# Vacuum birefringence in a static magnetic field, and the gas that imitates it

Dear colleague,

A static magnetic field makes the vacuum birefringent, and the residual gas in your tube adds a birefringence with the same dependence on field strength. I derive the vacuum term first, then show how a change of gas load separates the two.

## 1. Premises and conventions

I use SI units. The elementary charge is $e_0$, the electron mass $m$, and $\alpha=e_0^2/(4\pi\varepsilon_0\hbar c)$. The critical field is
$$B_{\rm cr}=\frac{m^2c^2}{e_0\hbar}.$$

The premises are these.

1. All fields vary slowly over the length $\hbar/(mc)$ and the time $\hbar/(mc^2)$, so derivative terms in the effective Lagrangian are dropped.
2. The fields are weak, $B\ll B_{\rm cr}$ and $E\ll cB_{\rm cr}$, so the expansion stops at fourth order in the fields. It is then the one-loop Heisenberg–Euler Lagrangian
$$\mathcal L=\frac{\varepsilon_0}{2}\,\mathcal F+\xi\left(\mathcal F^2+7\,\mathcal G^2\right),\qquad \mathcal F=E^2-c^2B^2,\quad \mathcal G=c\,\mathbf E\cdot\mathbf B,$$
$$\xi=\frac{2\alpha^2\varepsilon_0^2\hbar^3}{45\,m^4c^5}.$$
3. The probe light is weak compared with the background, so terms beyond second order in the probe are dropped from $\mathcal L$.
4. The background is constant over a wavelength and a period of the probe.

The background fields are $\mathbf E_0,\mathbf B_0$ and the probe fields are $\mathbf e,\mathbf b$. I keep $\mathbf E_0$ general because this costs no extra work and yields the case of a light-wave pump as well.

## 2. The Lagrangian of the probe

Insert $\mathbf E=\mathbf E_0+\mathbf e$ and $\mathbf B=\mathbf B_0+\mathbf b$. Each invariant splits by order in the probe, $\mathcal F=\mathcal F_0+f_1+f_2$ and $\mathcal G=\mathcal G_0+g_1+g_2$, with
$$f_1=2(\mathbf E_0\cdot\mathbf e-c^2\mathbf B_0\cdot\mathbf b),\qquad f_2=e^2-c^2b^2,$$
$$g_1=c(\mathbf E_0\cdot\mathbf b+\mathbf B_0\cdot\mathbf e),\qquad g_2=c\,\mathbf e\cdot\mathbf b.$$

Terms of first order have constant coefficients. They are total derivatives of the probe potentials and do not enter the field equations. The second-order part of $\mathcal F^2$ is $2\mathcal F_0f_2+f_1^2$, and that of $\mathcal G^2$ is $2\mathcal G_0g_2+g_1^2$. Hence
$$\mathcal L_2=\left(\frac{\varepsilon_0}{2}+2\xi\mathcal F_0\right)f_2+\xi f_1^2+7\xi g_1^2+14\,\xi\,\mathcal G_0\,g_2 .$$

## 3. The plane-wave condition

Define $\mathbf d=\partial\mathcal L_2/\partial\mathbf e$ and $\mathbf h=-\partial\mathcal L_2/\partial\mathbf b$. The Euler–Lagrange equations are $\nabla\cdot\mathbf d=0$ and $\nabla\times\mathbf h=\partial_t\mathbf d$. For a wave $\exp[i(\mathbf k\cdot\mathbf r-\omega t)]$, Faraday's law and the second of these equations become
$$\mathbf b=\frac{\mathbf k\times\mathbf e}{\omega},\qquad \mathbf d+\frac{\mathbf k\times\mathbf h}{\omega}=0 .$$
The second relation contains $\mathbf k\cdot\mathbf d=0$, as its scalar product with $\mathbf k$ shows.

Both relations fit into one function. Let $W(\mathbf e)=\mathcal L_2(\mathbf e,\mathbf k\times\mathbf e/\omega)$. Its variation is
$$\delta W=\mathbf d\cdot\delta\mathbf e-\frac{\mathbf h\cdot(\mathbf k\times\delta\mathbf e)}{\omega}
=\delta\mathbf e\cdot\left(\mathbf d+\frac{\mathbf k\times\mathbf h}{\omega}\right),$$
because $\mathbf h\cdot(\mathbf k\times\delta\mathbf e)=-\delta\mathbf e\cdot(\mathbf k\times\mathbf h)$. The allowed waves are therefore the solutions of $\partial W/\partial\mathbf e=0$.

Write $n=ck/\omega$ and $\hat{\mathbf k}=\mathbf k/k$, so that $c\mathbf b=n\,\hat{\mathbf k}\times\mathbf e$. Split $\mathbf e$ into a part $e_\ell$ along $\hat{\mathbf k}$ and a transverse part $\mathbf e_t$. Then $f_2=e_\ell^2+(1-n^2)e_t^2$. The term $g_2$ vanishes, since $\mathbf e\cdot(\mathbf k\times\mathbf e)=0$. This leaves
$$W=\left(\frac{\varepsilon_0}{2}+2\xi\mathcal F_0\right)\left[e_\ell^2+(1-n^2)e_t^2\right]+\xi\left(f_1^2+7g_1^2\right).$$

## 4. Solution to first order in $\xi$

The derivative with respect to $e_\ell$ gives $\varepsilon_0e_\ell=O(\xi)$. The longitudinal field is thus of first order. The transverse derivative gives $(1-n^2)\,\mathbf e_t=O(\xi)$, so $n^2-1$ is of first order too. Two simplifications follow:

- the product $\xi\mathcal F_0(1-n^2)$ is of second order and drops out;
- in $f_1$ and $g_1$, which enter with a factor $\xi$, I may set $n=1$ and $e_\ell=0$.

With $c\mathbf b=\hat{\mathbf k}\times\mathbf e_t$, cyclic exchange in the triple products gives
$$f_1=2\,\mathbf e_t\cdot(\mathbf E_0+c\,\hat{\mathbf k}\times\mathbf B_0),\qquad
g_1=\mathbf e_t\cdot(c\mathbf B_0-\hat{\mathbf k}\times\mathbf E_0).$$

Let $\mathbf Q$ be the part of $\mathbf E_0+c\,\hat{\mathbf k}\times\mathbf B_0$ transverse to $\hat{\mathbf k}$, and let $\mathbf Q'=\hat{\mathbf k}\times\mathbf Q$. Since $\hat{\mathbf k}\times(\hat{\mathbf k}\times\mathbf B_0)$ is minus the transverse part of $\mathbf B_0$,
$$f_1=2\,\mathbf e_t\cdot\mathbf Q,\qquad g_1=-\,\mathbf e_t\cdot\mathbf Q'.$$

The transverse condition becomes
$$\varepsilon_0(n^2-1)\,\mathbf e_t=2\xi\left[4\,\mathbf Q(\mathbf Q\cdot\mathbf e_t)+7\,\mathbf Q'(\mathbf Q'\cdot\mathbf e_t)\right].$$
The vectors $\mathbf Q$ and $\mathbf Q'$ are orthogonal and equally long, so they are the polarisation axes. Using $n^2-1=2(n-1)$ to first order,
$$n=1+\frac{4\xi Q^2}{\varepsilon_0}\ \ (\mathbf e_t\parallel\mathbf Q),\qquad
n=1+\frac{7\xi Q^2}{\varepsilon_0}\ \ (\mathbf e_t\parallel\mathbf Q').$$

## 5. The static magnetic field

Set $\mathbf E_0=0$ and $\mathbf B_0=\mathbf B$, and let $\theta$ be the angle between $\mathbf k$ and $\mathbf B$. Then $\mathbf Q=c\,\hat{\mathbf k}\times\mathbf B$ is normal to the $\mathbf k$–$\mathbf B$ plane, $\mathbf Q'$ lies in that plane, and $Q=cB\sin\theta$. The strength of the effect is set by
$$\eta=\frac{\xi c^2B^2}{\varepsilon_0}=\frac{2\alpha^2\varepsilon_0\hbar^3B^2}{45\,m^4c^3}.$$
Replace $m^4$ by $e_0^2\hbar^2B_{\rm cr}^2/c^4$ and $e_0^2$ by $4\pi\varepsilon_0\hbar c\,\alpha$:
$$\eta=\frac{2\alpha^2\varepsilon_0\hbar c}{45\,e_0^2}\left(\frac{B}{B_{\rm cr}}\right)^2=\frac{\alpha}{90\pi}\left(\frac{B}{B_{\rm cr}}\right)^2 .$$

Let $n_\parallel$ belong to the electric vector of the light in the $\mathbf k$–$\mathbf B$ plane, and $n_\perp$ to the one normal to it. Then
$$n_\parallel=1+\frac{14}{45}\,\frac{\alpha}{4\pi}\left(\frac{B}{B_{\rm cr}}\right)^2\sin^2\theta,\qquad
n_\perp=1+\frac{8}{45}\,\frac{\alpha}{4\pi}\left(\frac{B}{B_{\rm cr}}\right)^2\sin^2\theta,$$
$$\boxed{\;\Delta n_{\rm vac}=n_\parallel-n_\perp=\frac{\alpha}{30\pi}\left(\frac{B}{B_{\rm cr}}\right)^2\sin^2\theta\;}$$

With $B_{\rm cr}=$ 4.41 × 10⁹ T, the coefficient of $B^2\sin^2\theta$ is 3.97 × 10⁻²⁴ T⁻².

**A check without the expansion in Section 4.** For the static field, $\partial W/\partial\mathbf e=0$ can be solved in closed form. Put $a=1-4\eta$, $\hat{\mathbf k}$ along $z$ and $\mathbf B$ in the $x$–$z$ plane. The $y$ component separates and gives
$$a-n_\perp^2\,(a-8\eta\sin^2\theta)=0 .$$
The $x$ and $z$ components are coupled, and their determinant gives
$$(a+14\eta)-n_\parallel^2\,(a+14\eta\cos^2\theta)=0 .$$
To first order in $\eta$ the roots are $n_\perp=1+4\eta\sin^2\theta$ and $n_\parallel=1+7\eta\sin^2\theta$, as before.

## 6. A light wave as the pump

Replace the magnet by a plane wave travelling along the unit vector $\hat{\mathbf u}$, at an angle $\psi$ to $\hat{\mathbf k}$. Premise 4 now requires that the pump vary slowly over a wavelength and a period of the probe. With $c\mathbf B_0=\hat{\mathbf u}\times\mathbf E_0$,
$$\mathbf E_0+\hat{\mathbf k}\times(\hat{\mathbf u}\times\mathbf E_0)=\mathbf E_0(1-\cos\psi)+\hat{\mathbf u}\,(\hat{\mathbf k}\cdot\mathbf E_0).$$
The squared length of this vector is $E_0^2(1-\cos\psi)^2+(\hat{\mathbf k}\cdot\mathbf E_0)^2$, because $\hat{\mathbf u}\cdot\mathbf E_0=0$. Its component along $\hat{\mathbf k}$ is $\hat{\mathbf k}\cdot\mathbf E_0$. Subtracting the square of that component leaves
$$Q=E_0(1-\cos\psi).$$
So $B\sin\theta$ is replaced by $(E_0/c)(1-\cos\psi)$, where $E_0$ is the instantaneous pump field. Note that $\psi$ is the angle between two propagation directions, while $\theta$ was measured from the magnetic field. A co-propagating pump gives no effect; a counter-propagating one gives $Q=2E_0$.

## 7. Adding the residual gas

Return to the magnet and set $\theta=\pi/2$. One competing signal is the Cotton–Mouton effect of the residual gas. I represent it by a model gas with two components at fixed temperature. Each component contributes a birefringence proportional to its partial pressure and to $B^2$, with its axes along and normal to $\mathbf B$. The two components are given opposite signs:
$$\Delta n_{\rm gas}=(C_1p_1-C_2p_2)\,B^2,\qquad C_1,C_2>0 .$$

The gas adds its own linear polarisation to $\mathbf d$. In the transverse condition of Section 4 this adds a term to $n^2-1$ on each axis. To first order in both small effects, therefore,
$$\Delta n=\Delta n_{\rm vac}+\Delta n_{\rm gas}.$$

Both terms scale as $B^2$, so varying or modulating $B$ does not change their ratio. The pressure does. Component $i$ alone matches the vacuum effect in magnitude at
$$p_i^*=\frac{\alpha}{30\pi\,C_iB_{\rm cr}^2},$$
which does not depend on $B$.

Now take one reading $\Delta n_1$ at the base pressures, and a second, $\Delta n_s$, after both partial pressures have been multiplied by $s$. Then $\Delta n_1=\Delta n_{\rm vac}+\Delta n_{\rm gas}$ and $\Delta n_s=\Delta n_{\rm vac}+s\,\Delta n_{\rm gas}$, where $\Delta n_{\rm gas}$ is the base value. Eliminating it gives
$$\Delta n_{\rm vac}=\frac{s\,\Delta n_1-\Delta n_s}{s-1}.$$
If the two readings have independent errors of equal standard deviation $\sigma$, the result has standard deviation $\sigma\sqrt{s^2+1}/(s-1)$.

## 8. Numerical illustration

Take $B=$ 2.5 T, a single pass of 1 m through the field, and light of wavelength 1064 nm. The field is 5.66 × 10⁻¹⁰ of $B_{\rm cr}$ and the photon energy is 2.28 × 10⁻⁶ of $mc^2$, in keeping with premises 1 and 2.

For the model gas I assume $C_1=$ 10⁻¹⁹ T⁻² Pa⁻¹ and $C_2=$ 2 × 10⁻¹⁸ T⁻² Pa⁻¹. These are round model parameters, not data for a real gas. The base partial pressures are $p_1=$ 10⁻⁶ Pa and $p_2=$ 10⁻⁷ Pa, and the second reading uses $s=$ 10.

| Quantity | Value |
|---|---|
| $\Delta n_{\rm vac}$ | 2.48 × 10⁻²³ |
| Vacuum retardation $2\pi L\,\Delta n_{\rm vac}/\lambda$, one pass of length $L$ | 1.47 × 10⁻¹⁶ rad |
| $p_1^*$ | 3.97 × 10⁻⁵ Pa |
| $p_2^*$ | 1.99 × 10⁻⁶ Pa |
| $\Delta n_{\rm gas}$ at base pressure | −6.25 × 10⁻²⁵ |
| Reading $\Delta n_1$ | 2.42 × 10⁻²³ |
| Reading $\Delta n_s$ | 1.86 × 10⁻²³ |
| $\Delta n_{\rm vac}$ recovered from the two readings | 2.48 × 10⁻²³ |

At base pressure the model gas shifts the reading by −2.52 percent of the vacuum effect. At the higher load the shift is −25.2 percent. The elimination removes it, at the price of a standard deviation of 1.12 $\sigma$.

The composition must stay the same between the two readings. The gas term vanishes at $p_1/p_2=C_2/C_1$, here 20, whatever the total pressure, and changes sign there. If the composition drifts, treat $p_1$ and $p_2$ as separate variables: $\Delta n$ at fixed $B$ is then linear in both, with three unknown coefficients. Three readings whose points $(p_1,p_2)$ do not lie on one line determine all three, and the value at $p_1=p_2=0$ is the vacuum birefringence.

Eliminating $\Delta n_{\rm gas}$ from the two readings of Section 7 amounts to extending the straight line through them to $s=0$. The plot shows this for three compositions of the model gas, each kept fixed as $s$ varies, with $B=$ 2.5 T, $\theta=\pi/2$ and a base pressure $p_2=$ 10⁻⁷ Pa. The slope changes sign with the composition and vanishes at $p_1/p_2=C_2/C_1$, but all three lines meet at $\Delta n_{\rm vac}$ when $s=0$.

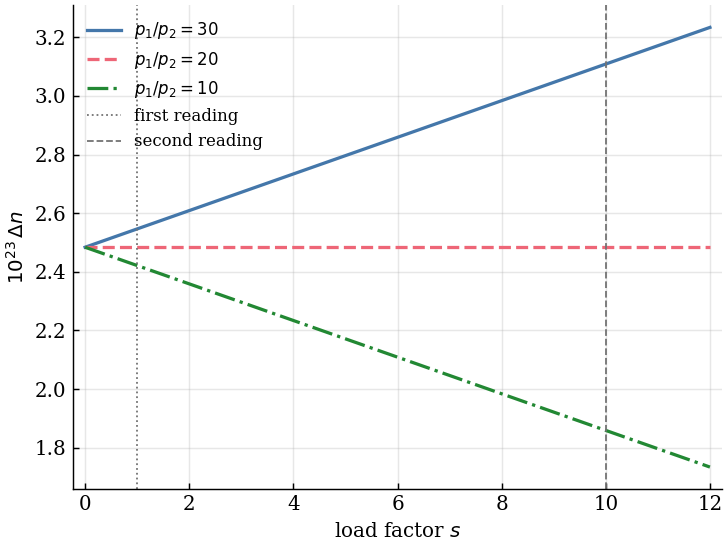

